**Self-repulsion of an ionisation charge cloud**

A cloud of holes in a depleted silicon sensor carries a net positive charge, and its own electric field drives the holes apart. For N holes that fill a sphere of initial radius R₀ uniformly, drift in this field gives

R³(t) = R₀³ + 3μqNt/(4πε).

The derivation below obtains this law from Gauss's law and the drift law, shows that the sphere stays uniform, and extracts the late-time growth R ∝ t^(1/3). It then finds how the spreading shares the holes between neighbouring pixels.

**1. Premises and conventions**

SI units are used. The elementary charge q is positive, r is the distance from the centre of the cloud, and n(r,t) is the number of holes per volume. The permittivity is ε = ε_r ε₀, with ε_r the static dielectric constant. The premises are these.

(a) At t = 0 the electrons created together with the holes have been removed. The holes are then the sole mobile charge, and there is no fixed space charge.

(b) The holes form a continuous charge density qn. Their number N is constant: there is no recombination, trapping or further generation.

(c) The semiconductor is a linear, homogeneous and isotropic dielectric without boundaries. The field of the cloud is the electrostatic field of its instantaneous charge density, and it vanishes at infinity.

(d) Each hole moves with the local drift velocity v = μE. The mobility μ is a positive constant, independent of field, density and direction. Diffusion and inertia are absent.

(e) The initial density is spherically symmetric, and the solution with this symmetry is sought. Sections 2 and 3 allow any bounded density profile; from Section 4 on, the profile is a uniform sphere.

An applied field is set to zero at first and is added in Section 7.

**2. Field and motion of a spherical shell**

Let M(r,t) be the number of holes within the distance r from the centre:

M(r,t) = 4π ∫₀^r n(r′,t) r′² dr′. (1)

By symmetry the field is radial and has the same magnitude E(r,t) everywhere on a sphere of radius r. Gauss's law for this sphere reads 4πr²εE = qM, so

E(r,t) = qM(r,t)/(4πεr²). (2)

Charge outside the sphere does not enter this expression. The motion of a hole therefore depends on the number of holes closer to the centre than itself.

Label each thin shell of holes by its initial radius s, and let r(s,t) be its radius at time t, with r(s,0) = s. Suppose for now that shells keep their order, so that none overtakes another. The holes inside the shell s are then the same ones at all times, and their number keeps its initial value

M₀(s) = 4π ∫₀^s n₀(s′) s′² ds′, (3)

where n₀(s) is the initial density. Section 3 confirms the supposition from the solution itself.

The drift law and equation (2) now give an ordinary differential equation for each shell:

dr/dt = μqM₀(s)/(4πεr²). (4)

The numerator is constant in time. Multiplication by 3r² turns the left side into the derivative of r³:

d(r³)/dt = 3μqM₀(s)/(4πε).

The right side is constant for a given shell. Integration from 0 to t with r(s,0) = s yields

r³(s,t) = s³ + 3μqM₀(s)t/(4πε). (5)

The volume inside each shell thus grows linearly in time, at a rate proportional to the charge it encloses.

**3. Order of the shells and density**

To test the order of the shells, differentiate equation (5) with respect to s at fixed t. Equation (3) gives dM₀/ds = 4πs²n₀(s), and therefore

3r² ∂r/∂s = 3s² + 3μq·4πs²n₀(s)t/(4πε).

Division by 3 leaves

r² ∂r/∂s = s²[1 + μqn₀(s)t/ε]. (6)

For t ≥ 0 the bracket is at least 1, because μ, q and ε are positive and n₀ is not negative. Hence ∂r/∂s > 0 for s > 0. A shell that starts farther out remains farther out, which confirms the supposition behind equation (4).

The density follows from counting holes. Those that lay between s and s + ds lie between r and r + (∂r/∂s)ds at time t, so

4πr² n (∂r/∂s) ds = 4πs² n₀(s) ds.

Solving for n and inserting equation (6) gives

n(r(s,t),t) = n₀(s)/[1 + μqn₀(s)t/ε]. (7)

The density carried by a shell depends on its own initial density and on time. It does not depend on the position of the shell or on the total number of holes.

Equation (7) can also be written as 1/n = 1/n₀ + μqt/ε. Differentiation in time, following a shell, gives dn/dt = −μqn²/ε. This agrees with conservation of holes: the continuity equation gives dn/dt = −n∇·v along the motion, while the drift law and Gauss's law give ∇·v = μ∇·E = μqn/ε.

**4. The uniform sphere**

Let the initial density be constant inside R₀ and zero outside:

n₀ = 3N/(4πR₀³) for s < R₀. (8)

Equation (7) assigns the same density to every shell inside the cloud, because all of them start with the same n₀. The density therefore remains uniform in space while it falls in time. Nothing in this step requires a separate assumption that the cloud keeps its shape.

The number of holes inside the shell s ≤ R₀ is M₀(s) = N(s/R₀)³. Equation (5) becomes

r³(s,t) = s³[1 + 3μqNt/(4πεR₀³)].

Define the time constant

τ = 4πεR₀³/(3μqN) = ε/(μqn₀). (9)

The second form follows from equation (8). The motion is then

r(s,t) = s(1 + t/τ)^(1/3). (10)

All distances from the centre are stretched by the same factor. Differentiation of equation (10) gives the velocity field v = r/[3(t + τ)], which is proportional to r at every instant, as the field inside a uniformly charged sphere requires.

The edge of the cloud is the shell s = R₀. Its radius R obeys

R³(t) = R₀³ + Kt, with K = 3μqN/(4πε). (11)

This is the law stated at the beginning. The constants are related by τ = R₀³/K.

The factor 3 in K comes from the derivative of R³. The edge moves with the velocity

dR/dt = μqN/(4πεR²) = K/(3R²), (12)

so the expansion is fastest at the start and slows as the radius grows. Integration of dt = 3R²dR/K gives the time at which the edge reaches a chosen radius R ≥ R₀:

t = (R³ − R₀³)/K. (13)

For R = 2R₀ this time is (8 − 1)R₀³/K = 7τ.

The time constant in equation (9) has a second reading. The initial conductivity of the cloud is σ₀ = μqn₀, and τ = ε/σ₀ is its dielectric relaxation time. The density does not decay exponentially with this constant, because the conductivity falls together with the density. Equation (7) instead gives

n(t) = n₀/(1 + t/τ). (14)

**5. Late times**

For t > 0, factor Kt out of equation (11):

R(t) = (Kt)^(1/3)(1 + τ/t)^(1/3). (15)

To bound the second factor, set x = τ/t > 0. The cube of 1 + x/3 is 1 + x + x²/3 + x³/27, which is greater than 1 + x. Therefore

1 < (1 + x)^(1/3) < 1 + x/3.

It follows that R exceeds (Kt)^(1/3) by a relative amount between 0 and τ/(3t). The ratio of the two tends to 1 as t/τ grows without bound, which proves

R(t) → (Kt)^(1/3) = [3μqNt/(4πε)]^(1/3) for t ≫ τ, (16)

where the arrow means that the ratio of the two sides tends to 1.

The approach to this power law appears in the logarithmic slope. From equation (11),

d(ln R)/d(ln t) = Kt/[3(R₀³ + Kt)] = (1/3) t/(t + τ). (17)

The slope rises from 0 at t = 0 towards 1/3. It equals 1/6 at t = τ.

The initial radius is absent from equation (16). To see how its influence fades, compare two clouds with the same N, μ and ε but different initial radii. Call their radii R_a and R_b. By equation (11), the difference R_a³ − R_b³ keeps its initial value C. Factoring the difference of cubes gives

R_a − R_b = C/(R_a² + R_aR_b + R_b²).

The denominator grows without bound, so the difference between the radii tends to zero.

The density has a corresponding limit. For t ≫ τ, equation (14) approaches

n → n₀τ/t = ε/(μqt). (18)

This value contains neither N nor R₀. A larger number of holes fills a larger volume at late time, with R³ proportional to N, and the density is the same.

**6. Energy balance**

The expansion must convert electrostatic energy into heat at the rate at which the field does work on the drifting holes. This gives a check on the radius law that includes its numerical factor.

Write Q = qN. Inside the cloud E = Qr/(4πεR³), and outside E = Q/(4πεr²). The field energy is the integral of εE²/2 over all space. Its two parts are

inside: [Q²/(8πεR⁶)] ∫₀^R r⁴ dr = Q²/(40πεR),

outside: [Q²/(8πε)] ∫_R^∞ dr/r² = Q²/(8πεR).

Their sum is

U = (3/5)Q²/(4πεR). (19)

With equation (12), the rate at which this energy is released is

−dU/dt = (3/5)[Q²/(4πεR²)][μQ/(4πεR²)] = (3/5)μQ³/[(4πε)²R⁴]. (20)

The power delivered to the holes is the integral of J·E, with current density J = qnμE. Inside the sphere qn = 3Q/(4πR³), so

P = [3Q/(4πR³)] μ ∫₀^R [Qr/(4πεR³)]² 4πr² dr.

The integral equals 4πQ²/[5(4πε)²R]. Multiplication by the prefactor gives

P = (3/5)μQ³/[(4πε)²R⁴]. (21)

Equations (20) and (21) agree at every radius. The energy released by the expanding field equals the work done on the drifting holes.

**7. Drift in an applied field**

Let a uniform applied field E₀(t) act in addition to the field of the cloud. The position vector **x** of a hole then obeys

d**x**/dt = μ**E**₀(t) + μ**E**_cloud(**x**,t).

Introduce the centre position **X**(t) through d**X**/dt = μ**E**₀(t), and write **x** = **X** + **y**. The applied field cancels from the equation for **y**:

d**y**/dt = μ**E**_cloud.

The field of the cloud depends on position relative to its centre, so this is the problem already solved. The centre drifts through the sensor while the radius follows equation (11). This separation uses the constant mobility of premise (d) for the total field and the uniformity of the applied field over the cloud.

**8. Lateral spread over a pixel**

Let x be a coordinate perpendicular to the drift direction, measured from the centre of the cloud. The plane at x cuts the sphere in a disc of area π(R² − x²). Multiplication by the density 3N/(4πR³) and division by N give the fraction of holes per unit x:

p(x) = 3(R² − x²)/(4R³) for |x| ≤ R. (22)

The mean of x is zero by symmetry. The mean square is

⟨x²⟩ = ∫ from −R to R of x²p(x) dx = [3/(4R³)](2R⁵/3 − 2R⁵/5) = R²/5.

The root-mean-square width along one lateral axis is therefore R/√5.

Consider a strip pixel of half-width w, centred on the cloud, with its two boundaries at x = ±w. For w ≤ R, the fraction of holes between the boundaries is

∫ from −w to w of p(x) dx = [3/(4R³)](2R²w − 2w³/3) = (3/2)(w/R) − (1/2)(w/R)³.

With u = w/R, the fraction beyond the two boundaries is

F = 1 − (3/2)u + (1/2)u³ = (1/2)(1 − u)²(2 + u). (23)

Expansion of the product confirms the factorised form: (1 − 2u + u²)(2 + u) = 2 − 3u + u³. For w ≥ R all holes lie between the boundaries and F = 0. Charge begins to enter the neighbouring strips when R = w, at the time given by equation (13). The fraction F refers to the positions of the holes at one instant.

**9. Numerical illustration: holes from a stopped proton**

A proton of 3.65 MeV stops in silicon and leaves N = 10⁶ holes, which corresponds to a mean deposited energy of 3.65 eV per hole. The ionisation track is replaced by a model sphere with an assumed initial radius R₀ = 20 µm. The hole mobility is assumed to be μ = 450 cm²/(V s), constant over the fields that occur in the model. The static dielectric constant of silicon is ε_r = 11.7 at 300 K (compiled value, Ioffe Institute). The cloud is examined after a drift time t = 10 ns. The results are those of this model sphere.

The growth constant from equation (11) is

K = 3μqN/(4πε) = 1.66 × 10⁴ µm³/ns.

The time constant is τ = R₀³/K = 0.481 ns, and the radius doubles after 7τ = 3.37 ns. At the chosen time t/τ = 20.8. Equation (11) gives

R = (R₀³ + Kt)^(1/3) = 55.8 µm.

The late-time form (16) gives 55.0 µm. The full radius is larger by 1.6 %, within the bound τ/(3t) = 1.6 % from Section 5.

How long does the initial radius influence the size of the cloud? The plot shows R(t) from equation (11) for R₀ = 10, 20 and 40 µm, together with the late-time form (16), all with N = 10⁶, μ = 450 cm²/(V s) and ε_r = 11.7. Each curve stays near its own R₀ at first and then merges with the common power law, and the larger the initial radius, the later this happens.

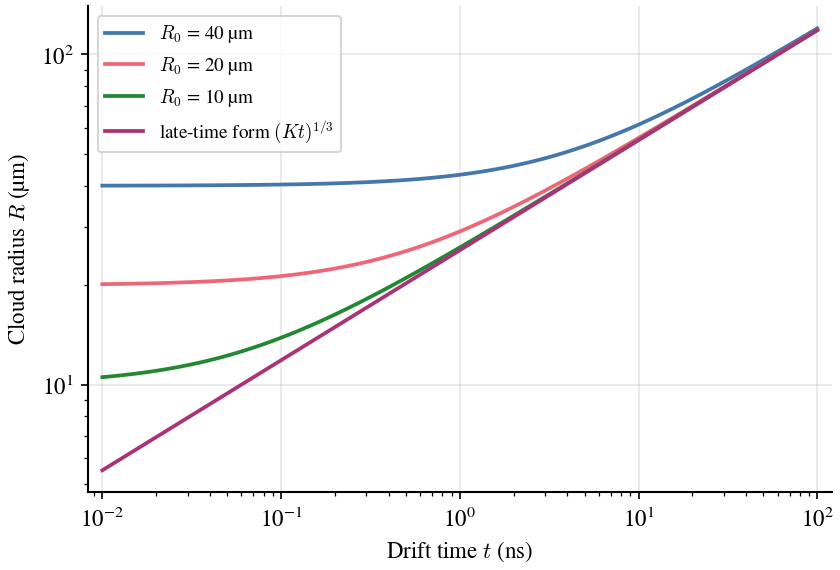

The field at the edge of the cloud, qN/(4πεR²), falls from 3080 V/cm at the start to 395 V/cm. The density falls from 2.98 × 10¹³ cm⁻³ to 1.37 × 10¹² cm⁻³. The root-mean-square lateral width at the end is R/√5 = 25.0 µm.

Now place the cloud at the centre of a strip pixel with half-width w = 25 µm. At the start R₀ < w, and all holes lie within the strip. The edge of the cloud reaches the pixel boundaries after

(w³ − R₀³)/K = 0.459 ns.

At t = 10 ns the ratio w/R is 0.448, and equation (23) gives F = 37.3 %. In this model, self-repulsion alone has moved this fraction of the holes beyond the two boundaries of the central strip.